# The field-free premise of the Aharonov–Bohm effect

## Where the premise enters

Electrons of charge $q=-e$ travel along $z$ past a permalloy toroid covered with niobium. Its centre line is the circle $r=R$, $z=0$ in cylindrical coordinates $(r,\varphi,z)$, and its flux $\Phi$ counts positive along $\hat{\boldsymbol\varphi}$. We take a static magnetic field and no electric field, ignore spin, and let the electrons cross the field region on straight lines (the eikonal approximation). In a gauge with $\mathbf A\to0$ at infinity the wave is multiplied by $e^{i\chi}$, where

$$\chi=\frac{q\,a}{\hbar},\qquad a(x,y)=\int A_z\,dz,\qquad \partial_x a=-\int B_y\,dz. \tag{1}$$

Two beams with the same real, even profile pass at $y=0$, one through the centre of the hole ($x_1=0$), the other outside ($x_2=D>R$). They are taken narrow enough that across each $\chi=\chi_j+\kappa_j(x-x_j)$. By (1), $\hbar\kappa_j=-q\int B_y\,dz$ is the impulse of the Lorentz force.

If $g(k)$ is the Fourier transform of the profile, the far-field amplitude at transverse wave number $k$ is $\sum_j g(k-\kappa_j)\,e^{i(\chi_j-kx_j)}$. To first order in the $\kappa_j$ the intensity is

$$P(k)=2\,g^2(k-\bar\kappa)\,\bigl[1+\cos(kD+\Delta\chi)\bigr], \tag{2}$$

with $\Delta\chi=\chi_1-\chi_2$ and $\bar\kappa=(\kappa_1+\kappa_2)/2$. Counted in periods $2\pi/D$ towards positive $k$, the fringes move by $N=-\Delta\chi/2\pi$ and the envelope by $N_{\rm env}=\bar\kappa D/2\pi$.

The premise $\mathbf B=0$ outside the toroid enters twice. It makes both $\kappa_j$ vanish, and it leaves $\Phi$ as the whole flux between the paths, so that Stokes' theorem gives $a_1-a_2=\Phi$. With $\Phi_0=h/|q|$,

$$\Delta\chi=\frac{q\Phi}{\hbar}=-2\pi\frac{\Phi}{\Phi_0},\qquad N=\frac{\Phi}{\Phi_0},\qquad N_{\rm env}=0.$$

## The correction from a leaking ring

Let the flux vary round the ring as $\Phi(\varphi)=\bar\Phi+\delta\Phi\cos\varphi$, with $\varphi=0$ on the positive $x$ axis. Since $\nabla\cdot\mathbf B=0$, the varying part has to return through the surrounding space.

A ring thin compared with $R$ acts, supercurrents included, as a magnetisation $\mu_0\mathbf M=\Phi(\varphi)\,\delta(r-R)\,\delta(z)\,\hat{\boldsymbol\varphi}$. Integrating the Coulomb-gauge equation $\nabla^2\mathbf A=-\mu_0\nabla\times\mathbf M$ over $z$ gives

$$\nabla_\perp^2a=-\frac1r\,\partial_r\bigl[r\,\Phi(\varphi)\,\delta(r-R)\bigr].$$

Thus $a$ is harmonic off the ring and drops by $\Phi(\varphi)$ on crossing it outwards, while $\partial_ra$ has the same value on both sides. The solution that is regular at the centre and vanishes at infinity is

$$a=\bar\Phi+\frac{\delta\Phi}{2}\frac rR\cos\varphi\quad(r<R),\qquad a=-\frac{\delta\Phi}{2}\frac Rr\cos\varphi\quad(r>R).$$

At the two beams,

$$a_1-a_2=\bar\Phi+\frac{R\,\delta\Phi}{2D},\qquad \hbar\kappa_1=\frac{q\,\delta\Phi}{2R},\qquad \hbar\kappa_2=\frac{qR\,\delta\Phi}{2D^2}.$$

Equation (2) then gives $N=\bar\Phi/\Phi_0+\delta N$, with

$$\delta N=\frac{R}{2D}\,\frac{\delta\Phi}{\Phi_0},\qquad N_{\rm env}=-\frac14\left(\frac DR+\frac RD\right)\frac{\delta\Phi}{\Phi_0}. \tag{3}$$

Both corrections are linear in the leak, and neither contains the electron energy. The envelope now moves, in the direction opposite to $\delta N$ and $(1+D^2/R^2)/2$ times as far.

## How much the niobium lets through

Let the permalloy have a fixed magnetisation that supplies the flux $\Phi_m(\varphi)=\bar\Phi_m+\delta\Phi_m\cos\varphi$. Treat the niobium as a London superconductor of penetration depth $\lambda$, filling $\rho_1<\rho<\rho_2$, where $\rho$ is the distance from the centre line, with no net current along the ring. To leading order in $\rho_2/R$ each section is a long straight tube, with an axial field $B(\rho)$ that vanishes at $\rho_2$.

The winding number $n$ of the condensate phase round the tube is the same in every section. Put $\Phi_s=h/2e$ and $\tilde A=A-n\Phi_s/2\pi\rho$, where $A$ is the component of the potential circling the core. The London and Ampère equations read

$$B=\frac1\rho\,\partial_\rho(\rho\tilde A),\qquad \partial_\rho B=\frac{\tilde A}{\lambda^2}.$$

With $u=\rho/\lambda$ and $u_j=\rho_j/\lambda$, the solution with $B(\rho_2)=0$ and total flux $\Phi$ is, in modified Bessel functions,

$$\tilde A=\frac{\Phi-n\Phi_s}{2\pi\lambda}\bigl[K_0(u_2)I_1(u)+I_0(u_2)K_1(u)\bigr].$$

The bore holds $\Phi_m$ plus the uniform field of the supercurrents, so $2\pi\rho_1\tilde A(\rho_1)=\Phi_m-n\Phi_s+\pi\rho_1^2B(\rho_1)$. The recurrences $I_2=I_0-2I_1/u$ and $K_2=K_0+2K_1/u$ turn this into

$$\Phi-n\Phi_s=T\,(\Phi_m-n\Phi_s),\qquad T=\frac{2/u_1^2}{I_0(u_2)K_2(u_1)-K_0(u_2)I_2(u_1)}. \tag{4}$$

The leak in (3) is therefore $\delta\Phi=T\,\delta\Phi_m$. Without a covering $T=1$. For a thick one $T$ falls as $\sqrt{u_2}\,e^{-u_2}$, so the same factor removes the leak and pins the flux to $nh/2e$, for which $N=n/2$.

## Size of the correction

Assume a model toroid with $R$ = 3000 nm, $\rho_1$ = 50 nm and $\lambda$ = 50 nm, and a beam separation $D$ = 6000 nm. Assume also $n$ = 3, $\bar\Phi_m=n\Phi_s$ and a modulation $\delta\Phi_m/\bar\Phi_m$ = 0.1. The field-free result is a shift of 1.5 periods under a fixed envelope. For the bare core and two assumed coverings, (3) and (4) give:

| Niobium thickness $\rho_2-\rho_1$ (nm) | $T$ | $\delta N$ (periods) | $N_{\rm env}$ (periods) |
|---|---|---|---|
| 0 | 1 | 0.0375 | −0.0938 |
| 100 | 0.252 | 0.00946 | −0.0237 |
| 250 | 0.0183 | 6.87 × 10⁻⁴ | −0.00172 |

In this model the thicker covering reduces both corrections by a factor of 54.6. The remaining error in the fringe position is 0.14 percent of the half period that one flux unit $h/2e$ produces.

Compared with this half period, both $\delta N$ and $-N_{\rm env}$ are already smaller for the bare core, and they fall almost exponentially once the niobium is thicker than about $\lambda$. The plot follows them from (3) and (4) as the thickness grows, with $R$ = 3000 nm, $D$ = 6000 nm, $\rho_1$ = 50 nm, $\lambda$ = 50 nm, $n$ = 3 and $\delta\Phi_m/\bar\Phi_m$ = 0.1 held fixed. The curves run parallel on the logarithmic scale because both carry the same factor $T$, so at every thickness the envelope moves 2.5 times as far as the leak moves the fringes, in the opposite direction.

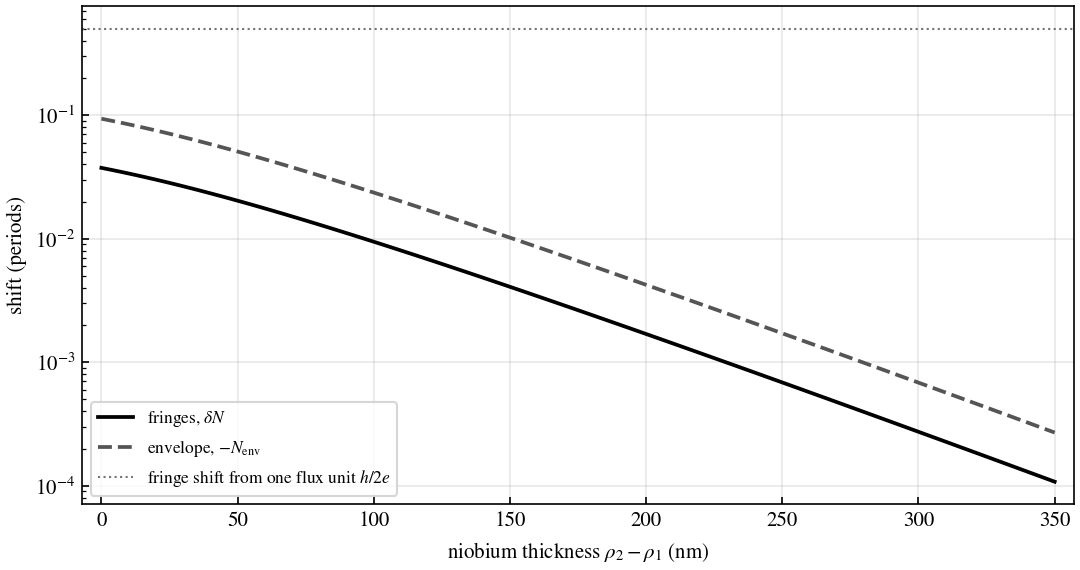

